Charge distribution of a sphere in a bipolar ion gas: continuum limit

Conventions. A sphere of radius a carries the charge ze, where e > 0 is the elementary charge and z is an integer of either sign. It sits in a gas at temperature T with the permittivity ε₀. Singly charged ions of both signs are present. Far from the sphere each sign has the same number density n∞, and both signs have the same diffusion coefficient D. The dimensionless coupling is

L = e²/(4πε₀ a kT).

It is the Coulomb energy of two elementary charges at the distance a, divided by kT.

Premises. The free path of the ions is short compared with a, so that drift and diffusion describe their motion up to the surface. The charge of the sphere acts as if it were at the centre, and the polarisation of the sphere by a nearby ion (the image force) is left out. Every ion that reaches the surface stays there and transfers its charge. Ion production, recombination and space charge near the sphere are left out, and the ion profile is steady between two captures.

Problem 1. The ion current to a charged sphere

Find the number of ions of charge se, with s = +1 or −1, that reach the sphere per unit time when its charge is ze.

Solution. At the distance r from the centre the ion has the potential energy

U(r) = s z e²/(4πε₀ r) = kT w a/r, with w = s z L.

A positive w means repulsion. Let J be the number current towards the sphere, counted positive inwards. Diffusion and drift, with the Einstein relation between mobility and D, give

J = 4πr² D [dn/dr + n d(U/kT)/dr].

In the steady state J does not depend on r. Multiplication by exp(U/kT) turns the bracket into a total derivative:

J exp(wa/r)/(4πD r²) = d/dr [n exp(wa/r)].

Integrate from r = a to infinity. The absorbing surface sets n(a) = 0, and far away n = n∞ and U = 0. The right side therefore gives n∞. On the left, the substitution t = a/r gives

∫ₐ^∞ exp(wa/r) dr/r² = (1/a) ∫₀¹ exp(wt) dt = (e^w − 1)/(wa).

Hence

J = K g(w), with K = 4πD a n∞ and g(w) = w/(e^w − 1).

At w = 0 the limit g(0) = 1 applies, and J = K is the current to a neutral sphere.

Integration up to a finite r instead gives the ion profile

n(r)/n∞ = [exp(w − wa/r) − 1]/(e^w − 1).

It vanishes at r = a and tends to 1 at large r. Inserted into the expression for J, it returns K g(w) at every r.

Two properties of g are needed below. Since g(−w) = w e^w/(e^w − 1),

g(−w) − g(w) = w and g(−w) + g(w) = w coth(w/2).

Problem 2. Balance between neighbouring charge states

Let f_z be the fraction of identical spheres that carry the charge ze. Show that in a stationary distribution with a finite mean of |z| the traffic between z and z + 1 balances, and find f_{z+1}/f_z.

Solution. Capture of a positive ion takes z to z + 1 at the rate K g(Lz). Capture of a negative ion takes z to z − 1 at the rate K g(−Lz). The net flow from z to z + 1 is therefore

Φ_z = K [g(Lz) f_z − g(−L(z + 1)) f_{z+1}],

and the fractions obey

df_z/dt = Φ_{z−1} − Φ_z.

In a stationary distribution Φ_z has the same value for all z. To find this value, let z grow without bound. The factor g(Lz) tends to zero and f_z is at most 1, so the first term vanishes. In the second term, g(−w) = w + g(w) is at most w + 1 for positive w. The second term is thus at most K [L(z + 1) + 1] f_{z+1}. The mean of |z| is a convergent sum with the terms |z| f_z, so these terms tend to zero, and so does the second term. The common value of Φ_z is zero, which is detailed balance:

g(Lz) f_z = g(−L(z + 1)) f_{z+1}.

The ratio of neighbouring fractions is

f_{z+1}/f_z = g(Lz)/g(−L(z + 1)).

The factor K has dropped out. With equal ions of both signs, the stationary distribution depends on neither D nor n∞.

Problem 3. The closed form

Multiply the ratios of Problem 2 and find f_z/f₀ for all z.

Solution. Take half of the exponent out of the denominator of g:

e^w − 1 = 2 e^{w/2} sinh(w/2).

With the even function

S(w) = sinh(w/2)/(w/2), S(0) = 1,

this gives

g(w) = e^{−w/2}/S(w) and g(−w) = e^{w/2}/S(w).

The ratio of neighbours becomes

f_{z+1}/f_z = exp[−L(2z + 1)/2] S(L(z + 1))/S(Lz).

For positive z, multiply these ratios for the states 0, 1, …, z − 1. In the product of the S factors each numerator cancels the next denominator, which leaves S(Lz)/S(0) = S(Lz). The exponents add up through the sum of the first z odd numbers:

1 + 3 + … + (2z − 1) = z².

Therefore

f_z/f₀ = exp(−Lz²/2) sinh(Lz/2)/(Lz/2).

For negative charges, put −z − 1 in place of z in the balance condition. It then reads

g(−L(z + 1)) f_{−z−1} = g(Lz) f_{−z},

which is the same recursion for f_{−z} as for f_z. Hence f_{−z} = f_z, in agreement with the even closed form, and the mean charge is zero.

Normalisation fixes the neutral fraction:

1/f₀ = 1 + 2 Σ exp(−Lz²/2) S(Lz), summed over z = 1, 2, ….

The sum converges. For positive w, S(w) is the average of e^u over −w/2 < u < w/2 and is smaller than e^{w/2}, so the Gaussian factor controls the terms at large z. The same bound makes the mean of |z| finite, as Problem 2 required.

Problem 4. The approach to the Boltzmann distribution

Compare the closed form with a Boltzmann distribution b_z over the charging energy of the sphere, and bound the difference.

Solution. Bringing the charge ze to the surface in small portions costs

E_z = ∫₀^{ze} q dq/(4πε₀ a) = z²e²/(8πε₀ a) = kT Lz²/2.

The Boltzmann distribution is thus b_z/b₀ = exp(−Lz²/2), and

(f_z/f₀)/(b_z/b₀) = S(Lz).

This tends to 1 when Lz tends to zero. For a bound at finite Lz, put y = L|z|/2 and first show that

1 ≤ y coth y ≤ 1 + y²/3.

The lower bound follows from the series of y cosh y − sinh y. Its coefficient of y^{2k+1} is 1/(2k)! − 1/(2k + 1)!, which is never negative. For the upper bound, expand (1 + y²/3) sinh y − y cosh y. For k ≥ 1 the coefficient of y^{2k+1} is

1/(2k + 1)! + 1/[3(2k − 1)!] − 1/(2k)! = 4k(k − 1)/[3(2k + 1)!],

and for k = 0 it is zero. No coefficient is negative, which proves the upper bound.

The derivative of ln(sinh y/y) is coth y − 1/y, which therefore lies between 0 and y/3. Integration from 0 to y gives 0 ≤ ln(sinh y/y) ≤ y²/6, or

1 ≤ S(Lz) ≤ exp(L²z²/24).

For L < 12 the closed form is enclosed by two Gaussians:

exp(−Lz²/2) ≤ f_z/f₀ ≤ exp[−L(1 − L/12) z²/2].

When L tends to zero, the sums of both Gaussians over z, multiplied by √L, are Riemann sums that tend to √(2π). The sum of f_z/f₀ lies between them, so f₀/b₀ tends to 1. The normalised fractions f_z and b_z then agree in the limit in which both L and Lz tend to zero. At finite L, S exceeds 1 for every charged state. This makes 1/f₀ larger than 1/b₀, and the neutral fraction is smaller than the Boltzmann value.

L is varied in the plot, which compares the normalised fractions f_z and b_z for z = 0 and z = 1; no other parameter enters. The two distributions merge towards small L. At the upper end of the range the Boltzmann distribution clearly overestimates the neutral fraction and underestimates the fraction with one elementary charge.

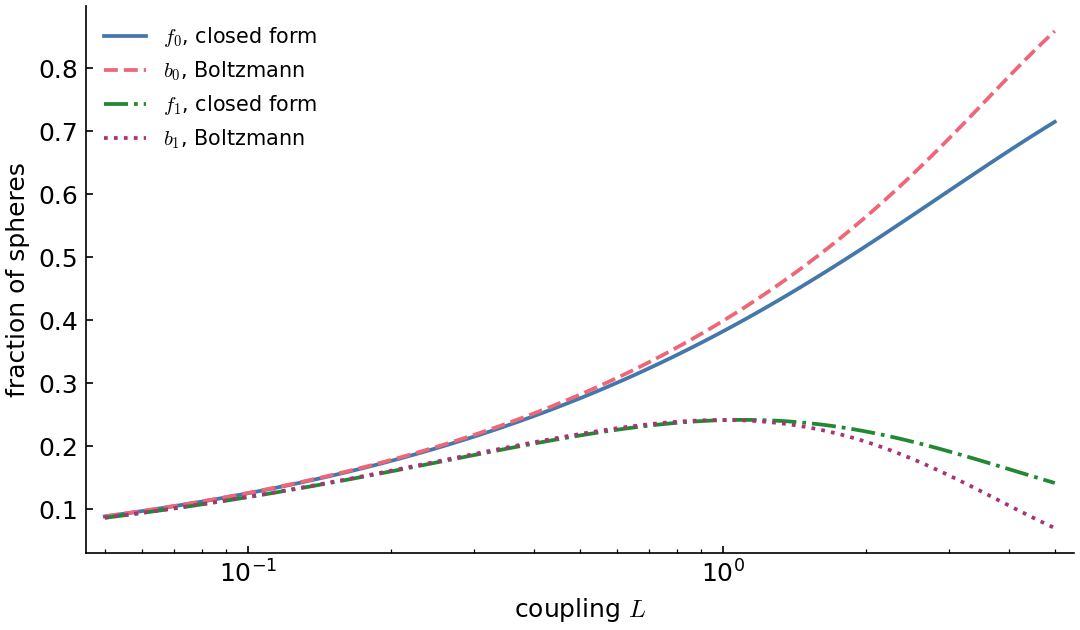

Problem 5. Decay of the mean charge and width of the distribution

Find how the mean charge number ⟨z⟩ changes in time from an arbitrary start with a finite range of charges, and enclose the stationary ⟨z²⟩ between two bounds.

Solution. A positive capture raises z by 1 and a negative capture lowers it by 1. The difference of the two rates is linear in z by the first property of g:

d⟨z⟩/dt = K⟨g(Lz) − g(−Lz)⟩ = −KL⟨z⟩.

The mean charge decays exponentially, with the time constant

τ = 1/(KL) = ε₀kT/(n∞ D e²).

The radius has cancelled, and no expansion in Lz was made.

For the width, note that z² changes by 2z + 1 in a positive capture and by −2z + 1 in a negative one. Hence

d⟨z²⟩/dt = K⟨2z[g(Lz) − g(−Lz)] + g(Lz) + g(−Lz)⟩
= K[−2L⟨z²⟩ + ⟨Lz coth(Lz/2)⟩].

In the stationary state the left side is zero, so

⟨z²⟩ = (1/L)⟨(Lz/2) coth(Lz/2)⟩,

where the term for z = 0 has the value 1 in the average. The bounds on y coth y from Problem 4 give

1/L ≤ ⟨z²⟩ ≤ 1/L + L⟨z²⟩/12.

For L < 12, solving the right inequality for ⟨z²⟩ yields

1/L ≤ ⟨z²⟩ ≤ 1/[L(1 − L/12)].

Problem 6. A polystyrene sphere in a soft X-ray neutraliser

A polystyrene sphere of diameter 2000 nm is carried by nitrogen at 296 K through a soft X-ray neutraliser. In the model the X-rays ionise the gas alone, and the sphere changes its charge by ion capture alone. Both ion signs have the assumed diffusion coefficient 0.04 cm²/s and the assumed density 10⁷ cm⁻³. The premises stated at the start hold, including the omission of the image force.

(a) Find L and the stationary charge fractions, and compare them with the Boltzmann distribution.
(b) Find the root-mean-square charge number.
(c) A group of such spheres enters with the mean charge number 400. Find the time after which the mean has fallen to 1.

Solution. (a) The radius is half the diameter, a = 1000 nm, and

L = e²/(4πε₀ a kT) = 0.05645.

The normalisation sum is cut at |z| = 60, where f_z/f₀ is 1.1 × 10⁻⁴⁴. The neutral fraction is f₀ = 9.457 %, so that 90.54 % of the spheres carry a net charge. The closed form and the Boltzmann distribution give, for each single value of z:

z = 0: f_z = 9.457 %, b_z = 9.479 %
z = +1 or −1: f_z = 9.195 %, b_z = 9.215 %
z = +5 or −5: f_z = 4.685 %, b_z = 4.680 %
z = +10 or −10: f_z = 0.5697 %, b_z = 0.5635 %

The neutral fraction lies below the Boltzmann value, and the fraction at ten elementary charges lies above it. At z = 10 the factor between the two unnormalised distributions is S(10L) = 1.0133.

(b) Direct summation of z² f_z gives ⟨z²⟩ = 17.7973. The bounds of Problem 5 are 17.7138 from below and 17.7976 from above. The root-mean-square charge number is

√⟨z²⟩ = 4.22.

The mean charge is zero, yet a single sphere typically carries a charge of this magnitude in the root-mean-square sense.

(c) The time constant is

τ = ε₀kT/(n∞ D e²) = 35.2 ms.

The mean charge number falls from 400 to 1 after

t = τ ln(400) = 211 ms.

This time is the model's, since it rests on the assumed D and n∞. The fractions in (a) and the width in (b) need neither value, because K cancels in the balance between neighbouring charge states.